# Periodic trap occupancy under gate switching

## Premises and notation

An n-channel silicon carbide transistor is switched by a periodic rectangular gate voltage. The period is $T$. The gate is high for a time $DT$ and low for the remaining time $(1-D)T$, with $0<D<1$. A trap near the oxide interface is either empty or holds one electron. Its occupancy $f(t)$ is the probability that it holds the electron. The derivation uses these premises:

1. The gate edges are instantaneous, and $f$ is continuous across them.
2. While the gate is high, an empty trap captures an electron with the constant probability per unit time $c>0$, and a filled trap does not emit.
3. While the gate is low, a filled trap emits its electron with the constant probability per unit time $e>0$, and an empty trap does not capture.
4. The rates $c$ and $e$ depend neither on the history of the trap nor on the state of other traps.

The symbol $e$ denotes the emission rate. Exponentials are written $\exp$, the elementary charge is $q$, and the absolute temperature is $\theta$. Two cycle-averaged rates shorten the algebra:

$$\alpha=cD,\qquad \beta=e(1-D).$$

The value of $f$ at the end of a high phase is called $f_H$ once the motion is periodic, and the value at the end of a low phase is called $f_L$.

## Evolution within each phase

In a short time $dt$ of the high phase, the trap is empty with probability $1-f$ and then captures with probability $c\,dt$. To first order in $dt$ the occupancy therefore grows by $c(1-f)\,dt$, so that

$$\frac{df}{dt}=c(1-f).$$

The empty probability $g=1-f$ obeys $dg/dt=-cg$, whose solution is an exponential decay. If the high phase starts with occupancy $f_i$, then after a time $t$ within it

$$f(t)=1-(1-f_i)\exp(-ct). \tag{1}$$

In the low phase, the trap is filled with probability $f$ and emits with probability $e\,dt$ in the time $dt$. Hence $df/dt=-ef$. If the low phase starts with occupancy $f_j$, then after a time $t$ within it

$$f(t)=f_j\exp(-et). \tag{2}$$

At the ends of the two phases the exponentials take the values

$$a=\exp(-cDT)=\exp(-\alpha T),\qquad b=\exp[-e(1-D)T]=\exp(-\beta T).$$

Both lie strictly between 0 and 1. The factor $a$ is the probability that an empty trap stays empty through a high phase. The factor $b$ is the probability that a filled trap stays filled through a low phase.

## The map from one period to the next

Let $f_n$ be the occupancy at the end of the $n$th high phase, counted from a reference high phase with $n=0$. By (2), the next low phase reduces it to $bf_n$. Continuity makes this the initial value of the following high phase, and (1) gives

$$f_{n+1}=1-a(1-bf_n)=1-a+ab\,f_n. \tag{3}$$

A periodic state requires $f_{n+1}=f_n=f_H$. Equation (3) then becomes $(1-ab)f_H=1-a$. Since $0<ab<1$, the factor $1-ab$ is positive and may be divided out. There is one solution:

$$\boxed{f_H=\frac{1-a}{1-ab}=\frac{1-\exp(-cDT)}{1-\exp[-cDT-e(1-D)T]}} \tag{4}$$

The occupancy after the low phase follows from (2):

$$f_L=b f_H=\frac{b(1-a)}{1-ab}. \tag{5}$$

Subtracting (5) from 1 gives the empty probability at the same instant,

$$1-f_L=\frac{1-ab-b+ab}{1-ab}=\frac{1-b}{1-ab}. \tag{6}$$

Equation (6) is (4) with $a$ and $b$ exchanged. This reflects the symmetry of the premises: exchanging filled with empty, and the high phase with the low phase, exchanges $\alpha$ with $\beta$.

## Approach to the periodic state

Subtracting the fixed-point condition $f_H=1-a+ab f_H$ from (3) leaves

$$f_{n+1}-f_H=ab\,(f_n-f_H).$$

Repeated application gives

$$f_n=f_H+(f_0-f_H)(ab)^n. \tag{7}$$

Because $0<ab<1$, every initial occupancy leads to the same periodic state. With $ab=\exp[-(\alpha+\beta)T]$ and the elapsed time $t_n=nT$, the deviation decays as $\exp(-t_n/\tau)$, where

$$\tau=\frac{1}{\alpha+\beta}=\frac{1}{cD+e(1-D)}. \tag{8}$$

At fixed $c$, $e$ and $D$, this settling time does not depend on the switching frequency.

## Exchange per period and time average

The occupancy rises from $f_L$ to $f_H$ in the high phase and falls back in the low phase. Let $\Delta=f_H-f_L$. Equations (4) and (5) give

$$\Delta=(1-b)f_H=\frac{(1-a)(1-b)}{1-ab}. \tag{9}$$

Since emission is absent in the high phase and capture is absent in the low phase, $\Delta$ is also the mean number of electrons that the trap captures, and later emits, in one period.

The time average $\bar f$ follows by integrating the rate equations. Over the high phase, $df/dt=c(1-f)$ gives

$$\Delta=c\left(DT-\int_{\text{high}}f\,dt\right),\qquad\text{so}\qquad \int_{\text{high}}f\,dt=DT-\frac{\Delta}{c}.$$

Over the low phase, $df/dt=-ef$ gives

$$-\Delta=-e\int_{\text{low}}f\,dt,\qquad\text{so}\qquad \int_{\text{low}}f\,dt=\frac{\Delta}{e}.$$

Adding the two integrals and dividing by $T$ yields

$$\bar f=D+\frac{\Delta}{T}\left(\frac1e-\frac1c\right). \tag{10}$$

The average exceeds the duty ratio $D$ when capture is faster than emission, and lies below it when capture is slower.

## Low- and high-frequency limits

The limits are taken at fixed $c$, $e$ and $D$. For $T\to\infty$, both $a$ and $b$ tend to 0. Then $f_H\to1$ and $f_L\to0$: the trap fills in each high phase and empties in each low phase. Since $\Delta<1$, the second term of (10) tends to 0 and $\bar f\to D$.

For $T\to0$, the numerator and denominator of (4) both tend to 0, so their expansions are needed:

$$1-\exp(-\alpha T)=\alpha T\left[1-\tfrac12\alpha T+O(T^2)\right],$$

$$1-\exp[-(\alpha+\beta)T]=(\alpha+\beta)T\left[1-\tfrac12(\alpha+\beta)T+O(T^2)\right].$$

The quotient is

$$f_H=f_\infty\left[1+\tfrac12\beta T+O(T^2)\right],\qquad f_\infty=\frac{\alpha}{\alpha+\beta}=\frac{cD}{cD+e(1-D)}. \tag{11}$$

Multiplication by $b=1-\beta T+O(T^2)$ gives the other end of the cycle:

$$f_L=f_\infty\left[1-\tfrac12\beta T+O(T^2)\right]. \tag{12}$$

Both values tend to $f_\infty$, and to first order in $T$ they lie symmetrically about it. The limit also follows from a balance of averaged rates: at constant $f$, the condition $cD(1-f)=e(1-D)f$ has the solution $f=f_\infty$.

The average (10) has the same limit. Equations (11) and (12) give $\Delta/T\to\alpha\beta/(\alpha+\beta)$, and therefore

$$\bar f\to D+\frac{D(1-D)(c-e)}{cD+e(1-D)}=\frac{cD}{cD+e(1-D)}=f_\infty.$$

## A bound at finite frequency

The limit value is enclosed by the two end values at every period. To show this, define

$$G(x)=\frac{1-\exp(-x)}{x}=\int_0^1\exp(-xs)\,ds,\qquad x>0.$$

The integrand decreases with $x$ for every $s>0$, so $G$ is strictly decreasing. Equation (4) can be written as

$$f_H=f_\infty\,\frac{G(\alpha T)}{G(\alpha T+\beta T)}>f_\infty.$$

The same argument applied to (6) gives $1-f_L>\beta/(\alpha+\beta)=1-f_\infty$. Thus

$$f_L<f_\infty<f_H. \tag{13}$$

By (1) and (2), the periodic occupancy is monotonic within each phase and stays between $f_L$ and $f_H$. Its distance from $f_\infty$ is therefore at most $\Delta$. From (9), $f_H<1$ and $1-\exp(-x)<x$ for $x>0$, it follows that $\Delta<\beta T$. Writing (9) as $\Delta=(1-a)(1-f_L)$ gives $\Delta<\alpha T$ in the same way. At every instant of the periodic state,

$$|f(t)-f_\infty|\le\Delta<\min(\alpha T,\beta T). \tag{14}$$

The high-frequency form is thus controlled by the smaller of the two exponents $cDT$ and $e(1-D)T$.

## Effect of emission during the high phase

Premise 2 sets emission to zero while the gate is high. To find what this premise contributes, let a filled trap emit at a constant rate $e_h$ during the high phase, with $0\le e_h\le e$. The rate equation of that phase becomes

$$\frac{df}{dt}=c(1-f)-e_hf=c-rf,\qquad r=c+e_h.$$

The occupancy now relaxes towards $c/r$ at the rate $r$. With $A=\exp(-rDT)$, the high phase maps an initial value $f_i$ to $(c/r)(1-A)+Af_i$. The low phase is unchanged, so periodicity requires $f_H'=(c/r)(1-A)+Ab f_H'$, and

$$f_H'=\frac{c}{c+e_h}\,\frac{1-A}{1-Ab}. \tag{15}$$

For $e_h=0$ this is (4). The factor

$$\frac{1-A}{r}=\int_0^{DT}\exp(-rs)\,ds$$

decreases as $r$ grows. The factor $1/(1-Ab)$ also decreases, because $A$ does. Both factors are positive, so $f_H'$ decreases with $e_h$. For any $e_h$ between 0 and $e$, the occupancy after the high phase lies between the value of (15) at $e_h=e$ and the value of (4). The expansion used for (11) gives the corresponding high-frequency limit

$$f_\infty'=\frac{cD}{(c+e_h)D+e(1-D)}. \tag{16}$$

## From occupancy to threshold shift

Let $N_t$ identical traps per unit area be neutral when empty and carry the charge $-q$ when filled. For the electrostatics they are placed in the interface plane. Their mean charge per area is $-qN_tf$. The oxide has thickness $t_{ox}$ and relative permittivity $\varepsilon_{ox}$, and all other fixed charges are constant.

The threshold is defined at a fixed surface potential, and hence at a fixed semiconductor charge. By Gauss's law, the filled traps then raise the displacement in the oxide, counted from gate to semiconductor, by $qN_tf$. The oxide field rises by $qN_tf/(\varepsilon_{ox}\varepsilon_0)$, and the gate voltage needed to reach threshold rises by

$$\Delta V_{th}=\frac{qN_tt_{ox}}{\varepsilon_{ox}\varepsilon_0}\,f. \tag{17}$$

The shift is measured from the threshold with all these traps empty. Over one period in the periodic state it changes by the prefactor of (17) times $\Delta$.

## Numerical illustration

Consider a model fast near-interface trap at 175 °C, which is $\theta=$ 448.15 K. Its emission rate is taken as

$$e=\nu\exp\left(-\frac{E_a}{k_B\theta}\right),$$

with an assumed prefactor $\nu=$ 10¹³ s⁻¹ and an assumed activation energy $E_a=$ 0.62 eV. This gives $e=$ 1.07 µs⁻¹ and an emission time constant $1/e=$ 0.938 µs. The capture rate in the high phase is assumed to be $c=$ 20 µs⁻¹. The duty ratio is $D=$ 0.2.

The cycle-averaged rates are $\alpha=$ 4 µs⁻¹ and $\beta=$ 0.853 µs⁻¹. Equation (8) gives a settling time of 0.206 µs, and (11) gives the high-frequency occupancy $f_\infty=$ 0.824. Equations (4), (5) and (10) give the following values for three periods.

| $T$ (µs) | $f_L$ | $f_H$ | $\bar f$ |
|---|---|---|---|
| 10 | 1.98 × 10⁻⁴ | 1 | 0.289 |
| 1 | 0.422 | 0.989 | 0.704 |
| 0.1 | 0.787 | 0.858 | 0.823 |

As the period shortens down the table, the two end values draw together around $f_\infty$, and the average rises from near the duty ratio towards $f_\infty$.

The gap between $f_L$ and $f_H$ widens steadily as the period grows, while the average $\bar f$ falls from $f_\infty$ towards $D$. The three occupancies are plotted for the periodic state against $T$, with $c=$ 20 µs⁻¹, $e=$ 1.07 µs⁻¹ and $D=$ 0.2 held fixed.

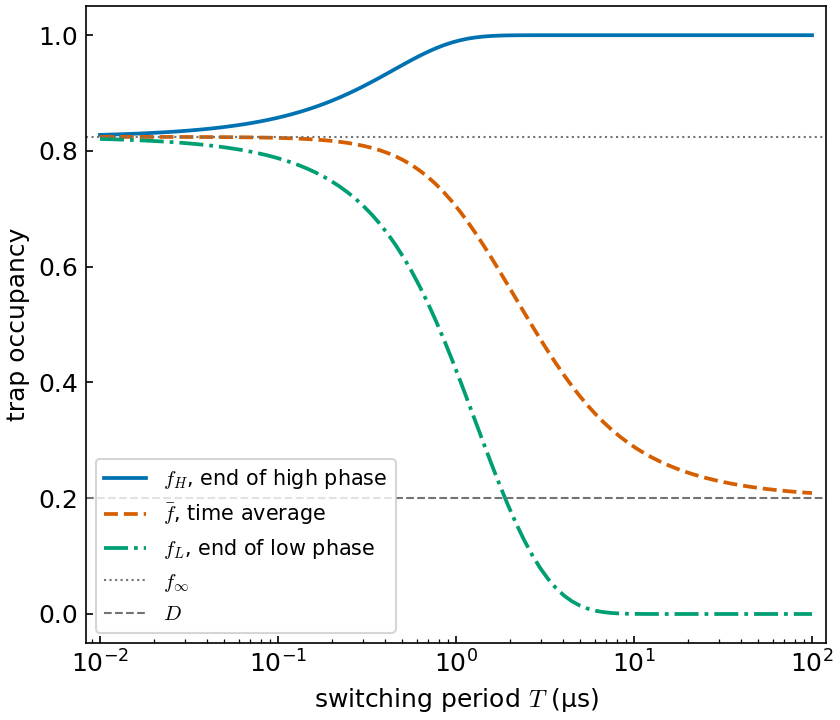

At the period of 1 µs, the trap exchanges on average $\Delta=$ 0.568 electrons per period. If emission continued during the high phase at the full rate $e_h=e$, equation (15) would give $f_H'=$ 0.941 instead of $f_H=$ 0.989. These two values bracket the result for every $e_h$ between 0 and $e$.

For the threshold shift, the model oxide has an assumed thickness of 50 nm and an assumed relative permittivity of 3.9. The assumed trap density is $N_t=$ 10¹¹ cm⁻². By (17), complete filling would shift the threshold by 0.232 V. At the period of 1 µs, with emission absent in the high phase, the shift is 0.0979 V at the end of the low phase and 0.230 V at the end of the high phase. The threshold of this model device therefore moves by 0.132 V within each switching period.